\section{Synchronising friction torque on a polishing carrier}

A platen carries a polishing pad and turns with angular velocity $\omega_p>0$ about a fixed centre $O$. A carrier presses a circular wafer of radius $R$ on the pad and turns with angular velocity $\omega_w$ about the wafer centre $C$, which a bearing holds at a fixed distance $e>0$ from $O$. Both angular velocities are counted positive counterclockwise, seen from above. The torque $M$ is the torque about $C$ that the pad exerts on the wafer, with the same sign convention.

The premises are these. The pad touches the wafer over the whole disc of radius $R$ and touches no other part of the carrier. The pressure $P$ is uniform. The friction is of Coulomb type with a constant coefficient $\mu$: the tangential force per area has magnitude $\mu P$ and acts on the wafer along the velocity of the pad relative to the wafer. Three abbreviations are used throughout:
\begin{equation}
\Delta=\omega_p-\omega_w,\qquad u=\omega_p e,\qquad s=\frac{\Delta R}{u}.
\label{eq:abbr}
\end{equation}
Here $\Delta$ is the speed mismatch, $u$ is the speed of the pad under the wafer centre, and $s$ compares the rim speed due to the mismatch with $u$. A small mismatch means $|s|\ll 1$.

The numerical setting is a SiC wafer of diameter 150 mm, pressed at 50 kPa with a friction coefficient of 0.5. The material enters the model through $\mu$.

\subsection{A wrong attempt}

\textbf{The following argument is wrong, and so is its result.}

\begin{quote}
The normal force on the wafer is $P\pi R^2$, so the friction force is
\begin{equation}
F=\mu P\pi R^2 .
\label{eq:force}
\end{equation}
The platen turns faster than the carrier, so the pad drags the wafer round in the positive sense. The friction acts tangentially at the rim, with lever arm $R$. The torque is therefore
\begin{equation}
M_{\text{wrong}}=FR=\mu P\pi R^3 .
\label{eq:wrong}
\end{equation}
For the given wafer the force is 442 N and the torque is 33.1 N\,m.
\end{quote}

The dimensions of Eq.~\eqref{eq:wrong} are those of a torque, so a check of units doesn't reveal the error.

\subsection{The symptom}

Equation~\eqref{eq:wrong} contains neither $\omega_p$ nor $\omega_w$. It therefore assigns the same torque to every mismatch, however small, and this can be tested at matched speeds.

Let $\mathbf r$ be the position of a wafer point relative to $C$, let $\mathbf e$ be the vector from $O$ to $C$, and let $\hat{\mathbf z}$ point upwards. The pad under this point moves with velocity $\omega_p\hat{\mathbf z}\times(\mathbf e+\mathbf r)$, and the wafer point moves with $\omega_w\hat{\mathbf z}\times\mathbf r$. For $\omega_w=\omega_p$ the difference is
\begin{equation}
\mathbf v=\omega_p\hat{\mathbf z}\times\mathbf e ,
\label{eq:matched}
\end{equation}
which doesn't depend on $\mathbf r$. Every point of the wafer sees the pad pass in the same direction with the same speed $u$. The friction force per area is then the same vector everywhere. A uniform force field on a disc has its resultant through the centre of the disc, so its torque about $C$ is zero. Equation~\eqref{eq:wrong} gives $\mu P\pi R^3$ instead.

A second symptom appears at any speeds. A force per area of magnitude $\mu P$ at distance $r$ from $C$ can contribute at most $\mu P r$ to the torque per area, and it does so when it is perpendicular to $\mathbf r$. Hence
\begin{equation}
|M|\le\int_0^R \mu P\,r\;2\pi r\,dr=\frac{2}{3}\,\mu P\pi R^3 .
\label{eq:bound}
\end{equation}
The result in Eq.~\eqref{eq:wrong} exceeds this bound by the factor $3/2$. No choice of $\omega_p$ and $\omega_w$ can produce it.

\subsection{The faulty line}

The force in Eq.~\eqref{eq:force} is the correct magnitude of the resultant at matched speeds. The faulty line is: ``The friction acts tangentially at the rim, with lever arm $R$.'' It contains two separate errors.

The first concerns the lever arm. The friction is spread over the disc, and the mean of $r$ over its area is $2R/3$, not $R$. This error accounts for the factor $3/2$ found above.

The second concerns the direction. Friction follows the relative velocity $\mathbf v$, and at small mismatch $\mathbf v$ is nearly the common vector of Eq.~\eqref{eq:matched}. On one half of the wafer this vector has a positive moment about $C$, and on the other half it has a negative one. The two halves cancel at matched speeds. What remains at a small mismatch comes from the small departure of $\mathbf v$ from a uniform field, so the torque must be proportional to $\Delta$ at first order. Replacing the distributed direction by a tangential one discards the cancellation.

\subsection{The mended derivation}

\paragraph{Relative velocity.} Put the origin at $C$ and let the $x$ axis point along $\mathbf e$, away from $O$. A wafer point has coordinates $x=r\cos\theta$ and $y=r\sin\theta$. Subtracting the wafer velocity from the pad velocity gives
\begin{equation}
\mathbf v=u\,\hat{\mathbf y}+\Delta\,\hat{\mathbf z}\times\mathbf r
=\bigl(-\Delta r\sin\theta,\; u+\Delta r\cos\theta\bigr).
\label{eq:v}
\end{equation}
The relative motion is a uniform sweep with speed $u$ plus a rotation about $C$ with angular velocity $\Delta$.

\paragraph{Torque per area.} The force per area on the wafer is $\mu P\,\mathbf v/|\mathbf v|$. Its moment about $C$ is
\begin{equation}
m=\mu P\,\frac{x v_y-y v_x}{|\mathbf v|}
=\mu P\,\frac{r\,(u\cos\theta+\Delta r)}{|\mathbf v|},
\label{eq:m}
\end{equation}
where the terms $\Delta r^2\cos^2\theta$ and $\Delta r^2\sin^2\theta$ have been added. The speed can be written with the same bracket:
\begin{equation}
|\mathbf v|^2=u^2+2u\Delta r\cos\theta+\Delta^2r^2
=(u\cos\theta+\Delta r)^2+u^2\sin^2\theta .
\label{eq:speed}
\end{equation}

\paragraph{Response to the mismatch.} With $N=u\cos\theta+\Delta r$, Eqs.~\eqref{eq:m} and \eqref{eq:speed} give $m=\mu P\,rN/\sqrt{N^2+u^2\sin^2\theta}$. Since $\partial N/\partial\Delta=r$ at fixed $u$,
\begin{equation}
\frac{\partial m}{\partial\Delta}
=\mu P\,\frac{r^2u^2\sin^2\theta}{|\mathbf v|^3}.
\label{eq:dm}
\end{equation}
At $\Delta=0$ the speed is $u$, so the expansion to first order is
\begin{equation}
m=\mu P\left[r\cos\theta+\frac{\Delta}{u}\,r^2\sin^2\theta\right]+O(\Delta^2).
\label{eq:first}
\end{equation}

The factor $\sin^2\theta$ has a direct meaning. On the $x$ axis, the velocity due to the mismatch is parallel to the sweep. It changes the sliding speed there but not the sliding direction, and Coulomb friction doesn't respond to the speed. On the $y$ axis, the velocity due to the mismatch is perpendicular to the sweep. It turns the friction force, and the turned force has a component whose moment about $C$ has the sign of $\Delta$.

\paragraph{Integration.} The first term of Eq.~\eqref{eq:first} vanishes on integration over $\theta$. This is the cancellation at matched speeds. The second term gives
\begin{equation}
M=\frac{\mu P\Delta}{u}\int_0^R r^3\,dr\int_0^{2\pi}\sin^2\theta\,d\theta
=\frac{\mu P\Delta}{u}\cdot\frac{R^4}{4}\cdot\pi ,
\end{equation}
and with the definitions in Eq.~\eqref{eq:abbr},
\begin{equation}
\boxed{\,M=\frac{\mu P\pi R^4\,(\omega_p-\omega_w)}{4\,\omega_p e}\,}
\qquad(|s|\ll1).
\label{eq:result}
\end{equation}
The same result reads $M=\tfrac14\mu P\pi R^3 s$. The torque vanishes at $\omega_w=\omega_p$, is positive for a slower carrier and is negative for a faster one.

\paragraph{Next order.} Let $\delta=\Delta r/u$. The ratio in Eq.~\eqref{eq:m}, divided by $r$, expands for $|\delta|<1$ as
\begin{equation}
\begin{split}
\frac{\cos\theta+\delta}{\sqrt{1+2\delta\cos\theta+\delta^2}}
={}&\cos\theta+\delta\sin^2\theta-\tfrac32\delta^2\cos\theta\sin^2\theta\\
&+\tfrac12\delta^3\sin^2\theta\,(5\cos^2\theta-1)+O(\delta^4).
\end{split}
\label{eq:series}
\end{equation}
Replacing $\delta$ by $-\delta$ and $\theta$ by $\theta+\pi$ reverses the sign of the left side, so its mean over $\theta$ is odd in $\delta$. The means of $\sin^2\theta$ and $\sin^2\theta\cos^2\theta$ are $1/2$ and $1/8$, and the mean of the series is therefore $\delta/2+\delta^3/16+O(\delta^5)$. Multiplication by $\mu P\,r\,2\pi r\,dr$ and integration from $0$ to $R$ yield
\begin{equation}
M=\mu P\pi R^3\left[\frac{s}{4}+\frac{s^3}{48}+O(s^5)\right].
\label{eq:next}
\end{equation}
The leading relative correction to Eq.~\eqref{eq:result} is $s^2/12$.

\subsection{Size of the error}

The torque needs the kinematics as well as the wafer data. For a model polisher, take an assumed centre distance $e$ of 200 mm, an assumed platen speed $\omega_p$ of 6 rad/s and an assumed carrier speed $\omega_w$ of 5.4 rad/s. The mismatch is 0.600 rad/s, and the expansion parameter is $s=$ 0.0375. Table~\ref{tab:torques} compares the torques.

\begin{table}[h]
\centering
\caption{Torque about the wafer centre in the model polisher.}
\label{tab:torques}
\begin{tabular}{lc}
\hline
Expression & Torque (N\,m)\\
\hline
Wrong attempt, Eq.~\eqref{eq:wrong} & 33.1\\
Upper bound, Eq.~\eqref{eq:bound} & 22.1\\
First-order result, Eq.~\eqref{eq:result} & 0.3106\\
Numerical integral of Eq.~\eqref{eq:m} & 0.3107\\
\hline
\end{tabular}
\end{table}

The ratio of the wrong result to the first-order one is
\begin{equation}
\frac{M_{\text{wrong}}}{M}=\frac{4}{s}=\frac{4\,\omega_p e}{(\omega_p-\omega_w)R}
=\frac32\cdot\frac{8}{3s}.
\label{eq:ratio}
\end{equation}
In this setting the wrong attempt is too large by a factor of 107. The lever arm contributes the factor $3/2$, and the direction of the friction contributes the remaining factor of 71.1. The ratio grows without limit as the speeds approach each other, since the wrong torque stays fixed while the torque itself goes to zero.

The numerical integral exceeds the first-order result by 0.012\%, in agreement with $s^2/12$.

The full torque levels off below the upper bound as $s$ grows, whereas the first-order line keeps rising and crosses first the bound and then the wrong value. The figure shows the torque against $s$ for the wafer of diameter 150 mm, with the pressure held at 50 kPa and the friction coefficient at 0.5. At small $s$ the full and first-order curves run together towards zero, far below the constant torque of the wrong attempt.

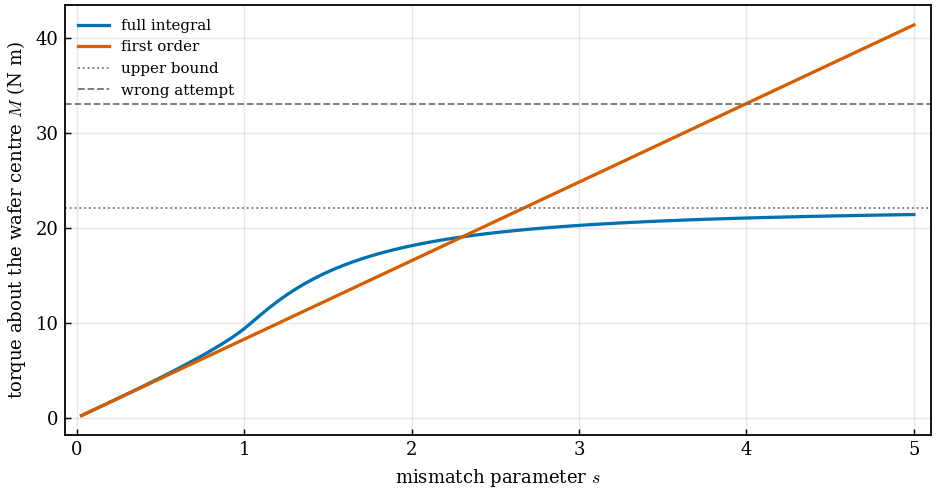

\subsection{Motion of a free carrier}

Suppose that the carrier has no drive and that its bearing is frictionless. Let $J$ be the moment of inertia of carrier and wafer about the axis through $C$, and let the platen speed be held constant. For $|s|\ll1$, Eq.~\eqref{eq:result} then gives the equation of motion
\begin{equation}
J\,\frac{d\omega_w}{dt}=\kappa\,(\omega_p-\omega_w),\qquad
\kappa=\frac{\mu P\pi R^4}{4\,\omega_p e}.
\label{eq:motion}
\end{equation}
Its solution is
\begin{equation}
\omega_w(t)=\omega_p-\bigl[\omega_p-\omega_w(0)\bigr]e^{-t/\tau},\qquad
\tau=\frac{J}{\kappa}=\frac{4J\omega_p e}{\mu P\pi R^4}.
\label{eq:relax}
\end{equation}
A small mismatch ($|s|\ll1$) decays exponentially, whichever body turns faster at first. In the model polisher the coupling $\kappa$ is 0.518 N\,m\,s. With an assumed moment of inertia of 0.1 kg\,m$^2$, the relaxation time $\tau$ is 0.193 s.

The direction of the pull doesn't depend on the small-mismatch expansion. For $\sin\theta\ne0$, Eq.~\eqref{eq:speed} shows that $|\mathbf v|>0$, and Eq.~\eqref{eq:dm} then shows that $m$ increases strictly with $\Delta$ at every $r>0$. The excluded points lie on a line and have no area. The torque $M$ thus increases strictly with $\Delta$, and it is zero at $\Delta=0$. It follows that $M$ has the sign of $\omega_p-\omega_w$ for every mismatch, and that the friction drives a free carrier towards the platen speed from any initial speed.

A carrier at rest provides a test far from matched speeds. There $\Delta=\omega_p$ and $s=R/e$, which is 0.375 in the model polisher. Numerical integration of Eq.~\eqref{eq:m} gives a starting torque of 3.14 N\,m, which is 1.2\% above the value from Eq.~\eqref{eq:result}.

A bearing with friction shifts the final speed. Let the bearing oppose a positive carrier rotation with a constant torque $M_b$. The steady state requires $\kappa(\omega_p-\omega_w)=M_b$, so that
\begin{equation}
\omega_p-\omega_w=\frac{M_b}{\kappa}=\frac{4\,\omega_p e\,M_b}{\mu P\pi R^4},
\label{eq:lag}
\end{equation}
provided that the resulting $\omega_w$ is positive and the mismatch is small in the sense $|s|\ll1$. An assumed bearing torque of 0.1 N\,m leaves the carrier behind the platen by 0.193 rad/s, or 3.22\% of the platen speed. The pad torque balances the bearing at this finite mismatch; at matched speeds it would have no torque with which to do so.

The wrong torque of Eq.~\eqref{eq:wrong} would predict a different motion. Being independent of the mismatch, it would accelerate the free carrier at the constant rate $\mu P\pi R^3/J$ and would carry it through $\omega_w=\omega_p$ without any loss of acceleration. The mended torque falls to zero at that speed and reverses beyond it, which makes the matched state a stable equilibrium of the free carrier.